# Why are there two formulas for the SIMS detection limit?

## Question

I am profiling iron in silicon by secondary-ion mass spectrometry (SIMS). I collect ions from a square of side 100 µm and sum the counts over a depth increment of 10 nm. For useful yield $\tau$, analysed area $A$, increment $\Delta z$ and a known mean background of $B$ counts, I have the formula

$$c_{\min}\approx\frac{ 2.71 + 3.29 \sqrt{B} }{\tau A\,\Delta z}$$

at false-positive and false-negative risks of 5 percent each. For $B=0$ I also have $c_{\min}= 3.00 /(\tau A\,\Delta z)$, which is not what the first formula gives. What is the simplest model that produces both, and which should I use?

## Answer

Both numerators are mean numbers of signal counts, and the denominator converts counts to concentration. The value 3.00 comes from the probability of counting nothing. The other numerator comes from replacing the count distribution by a Gaussian, a step that rests on large $B$. Both follow from one lattice site with three outcomes, repeated $N$ times.

### The model

The increment consumes a volume $V=A\,\Delta z$ containing $N=n_0V$ sites, where $n_0$ is the site density. The premises are:

- Each site independently holds an iron atom with probability $x=c/n_0$, so $c$ is the mean iron concentration.
- Each sputtered iron atom independently gives one count with the same probability $\tau$. The useful yield is thus the number of ions counted in the chosen mass channel per iron atom removed, whatever its isotope.
- The signal assigned to the increment comes from these $N$ sites.
- The background is an independent Poisson count of known mean $B$.

A site is silicon with probability $1-x$, uncounted iron with probability $x(1-\tau)$, or counted iron with probability $p=x\tau$. The signal from $N$ sites is therefore binomial, with mean

$$S=Np=\tau cA\,\Delta z .$$

With the background added, the total count $n$ has the generating function

$$G(z)=\langle z^n\rangle=(1-p+pz)^N\,e^{B(z-1)},$$

in which the coefficient of $z^n$ is the probability of $n$ counts.

We report iron when $n$ reaches a threshold $m$. This is the smallest integer that an iron-free sample reaches with probability at most $\varepsilon$, where $\varepsilon= 0.05$. The detection limit is the concentration at which the probability of a miss, $n<m$, has fallen to $\varepsilon$. Both risks refer to a single increment chosen in advance. If $S_{\min}$ is the mean signal at the limit, then

$$c_{\min}=\frac{S_{\min}}{\tau A\,\Delta z}.$$

### No background

For $B=0$ an iron-free sample gives no counts, so $m=1$ and the false-positive probability is zero. A miss has probability $G(0)=(1-p)^N$. Setting this equal to $\varepsilon$ gives

$$p_{\min}=1-\varepsilon^{1/N},\qquad S_{\min}=N\left(1-\varepsilon^{1/N}\right).$$

Because $x\le1$, this limit can be reached provided that $\tau\ge p_{\min}$.

| Sites $N$ | $p_{\min}$ | $S_{\min}$ |
|---|---|---|
| 1 | 0.950 | 0.950 |
| 2 | 0.776 | 1.55 |
| 4 | 0.527 | 2.11 |
| 10 | 0.259 | 2.59 |
| 100 | 0.0295 | 2.95 |
| $\to\infty$ | $\to0$ | 3.00 |

To obtain the last row, put $L=\ln(1/\varepsilon)$ and use $u-u^2/2<1-e^{-u}<u$ with $u=L/N>0$:

$$L-\frac{L^2}{2N}<S_{\min}<L .$$

For many sites the site density drops out, and

$$\boxed{c_{\min}=\frac{\ln(1/\varepsilon)}{\tau A\,\Delta z}=\frac{ 3.00 }{\tau A\,\Delta z}\qquad(B=0).}$$

If you record zero counts, any concentration above this value would have produced that outcome with probability below $\varepsilon$. The same expression is therefore the 95 percent upper confidence limit after a zero count.

### With background

A threshold of one count remains admissible while $1-e^{-B}\le\varepsilon$, that is, up to $B= 0.0513$. The miss condition $e^{-B}(1-p)^N=\varepsilon$ then gives

$$S_{\min}=N\left[1-\left(\varepsilon e^{B}\right)^{1/N}\right]\;\longrightarrow\;L-B\qquad(N\to\infty).$$

For larger backgrounds, take $N\to\infty$ at fixed $S$ from the start. Then $G(z)\to e^{(S+B)(z-1)}$, which is a Poisson distribution of mean $\mu=S+B$. The probability of fewer than $m$ counts is

$$Q(m,\mu)=e^{-\mu}\sum_{j=0}^{m-1}\frac{\mu^j}{j!}=\frac{\Gamma(m,\mu)}{\Gamma(m)},$$

where $\Gamma(m,\mu)$ is the upper incomplete gamma function. The threshold is the smallest $m$ with $1-Q(m,B)\le\varepsilon$, and the limit follows from

$$Q(m,\mu_m)=\varepsilon,\qquad S_{\min}=\mu_m-B .$$

The root $\mu_m$ is unique, because $Q$ starts at 1, tends to 0 and has the negative derivative $-e^{-\mu}\mu^{m-1}/(m-1)!$. For example, $m=2$ applies from $B= 0.0513$ to $B= 0.355$, and $(1+\mu_2)e^{-\mu_2}=\varepsilon$ gives $\mu_2= 4.74$.

### The Gaussian formula

For large $B$, the central limit theorem allows us to replace the Poisson count by a continuous Gaussian variable with mean and variance both equal to $\mu$. Let $k= 1.645$ be the value that a standard normal variable exceeds with probability $\varepsilon$.

The threshold then lies $k$ standard deviations above the blank mean, at $B+k\sqrt B$. At the detection limit, with mean signal $S_G$, it must also lie $k$ standard deviations below the mean $B+S_G$:

$$B+k\sqrt B=B+S_G-k\sqrt{B+S_G}.$$

Rearranging and squaring gives $(S_G-k\sqrt B)^2=k^2(B+S_G)$. The terms $k^2B$ cancel, and the nonzero root is $S_G=k^2+2k\sqrt B$. Hence

$$\boxed{c_{\min}\approx\frac{k^2+2k\sqrt B}{\tau A\,\Delta z}=\frac{ 2.71 + 3.29 \sqrt B}{\tau A\,\Delta z}.}$$

The term $k^2$ comes from the variance of the signal itself: with variance $B$ on both sides, the result would be $2k\sqrt B$.

Setting $B=0$ abandons the premise of large $B$, which is why your two formulas disagree. A mean signal of $k^2$ counts without background is missed with probability $e^{-k^2}$, or 6.68 percent, which exceeds the intended risk.

### Numbers for your square

Assume a model sample with $\tau= 0.001$ and a site density of 5 × 10²² cm⁻³. Your increment consumes 1.00 × 10⁻¹⁰ cm³, or 5.00 × 10¹² sites. By the inequality above, the zero-background limit then differs from its $N\to\infty$ value by a fraction smaller than 3.00 × 10⁻¹³.

The table gives the model's limits for no background and for four assumed backgrounds. The false-positive probability is $1-Q(m,B)$.

| $B$ | $m$ | False positives (%) | Poisson $S_{\min}$ | Gaussian $S_G$ | Poisson $c_{\min}$ (cm⁻³) | Gaussian $c_{\min}$ (cm⁻³) |
|---|---|---|---|---|---|---|
| 0 | 1 | 0 | 3.00 | 2.71 | 3.00 × 10¹³ | 2.71 × 10¹³ |
| 0.3 | 2 | 3.69 | 4.44 | 4.51 | 4.44 × 10¹³ | 4.51 × 10¹³ |
| 1 | 4 | 1.90 | 6.75 | 6.00 | 6.75 × 10¹³ | 6.00 × 10¹³ |
| 10 | 16 | 4.87 | 13.1 | 13.1 | 1.31 × 10¹⁴ | 1.31 × 10¹⁴ |
| 100 | 118 | 4.28 | 36.4 | 35.6 | 3.64 × 10¹⁴ | 3.56 × 10¹⁴ |

At the zero-background limit the consumed volume holds on average $L/\tau$ = 3000 iron atoms.

The Gaussian value falls on either side of the Poisson value. Among these rows its largest relative deviation is at $B= 1$, where it is 11 percent low; at $B= 100$ it is 2.2 percent low. The irregularity comes from the integer threshold. At fixed $m$, $S_{\min}=\mu_m-B$ decreases with $B$, and it jumps upward each time $m$ increases, whereas $S_G$ rises smoothly.

The Poisson limit $S_{\min}$ forms a sawtooth when plotted against small backgrounds $B$ at $\varepsilon= 0.05$, with one tooth for each threshold $m$ and the first two jumps at $B= 0.0513$ and $B= 0.355$. The Gaussian curve $S_G$ cuts through the teeth, lying too low just after a jump and too high just before the next. As $B\to0$, the Poisson curve approaches the horizontal line at $\ln(1/\varepsilon)= 3.00$.

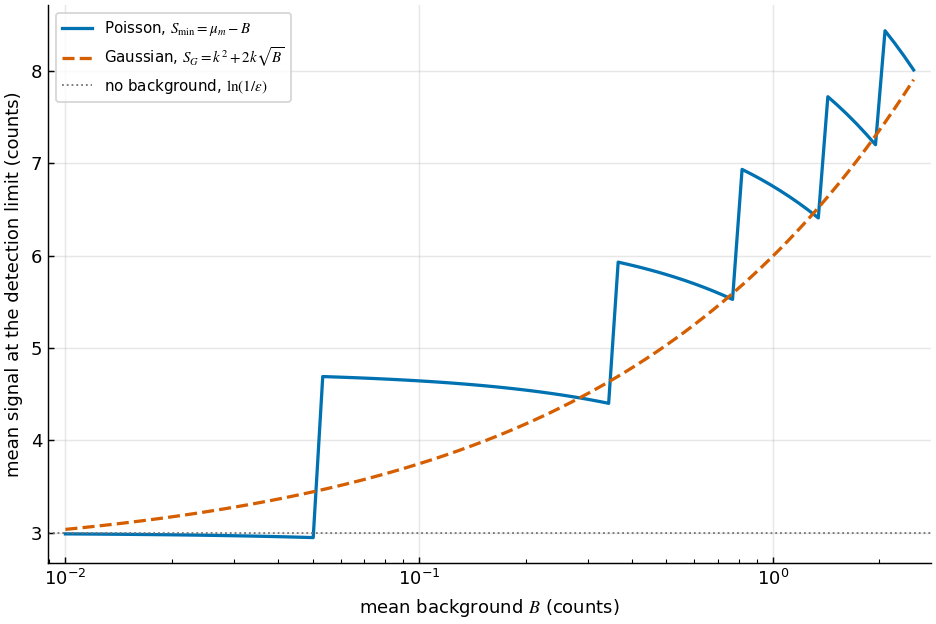

### What a thicker increment gains

Without background, $c_{\min}$ is inversely proportional to $\tau V$. Suppose instead that the background grows with the consumed volume, as $B=\tau Vc_b$ with a fixed equivalent concentration $c_b$. The Gaussian formula becomes

$$c_{\min}\approx\frac{k^2}{\tau V}+2k\sqrt{\frac{c_b}{\tau V}},$$

which falls as $(\tau V)^{-1/2}$ at large $B$.

In the model, $B= 10$ at 10 nm corresponds to $c_b$ = 1.00 × 10¹⁴ cm⁻³. Widening the increment to 100 nm raises $B$ to 100 and lowers the Poisson limit to 3.64 × 10¹³ cm⁻³. Ten times the consumed depth thus improves the limit by a factor of 3.6.

Use $\ln(1/\varepsilon)$ as the numerator when there is no background, $\mu_m-B$ for any known Poisson background, and $k^2+2k\sqrt B$ as its Gaussian approximation at large $B$.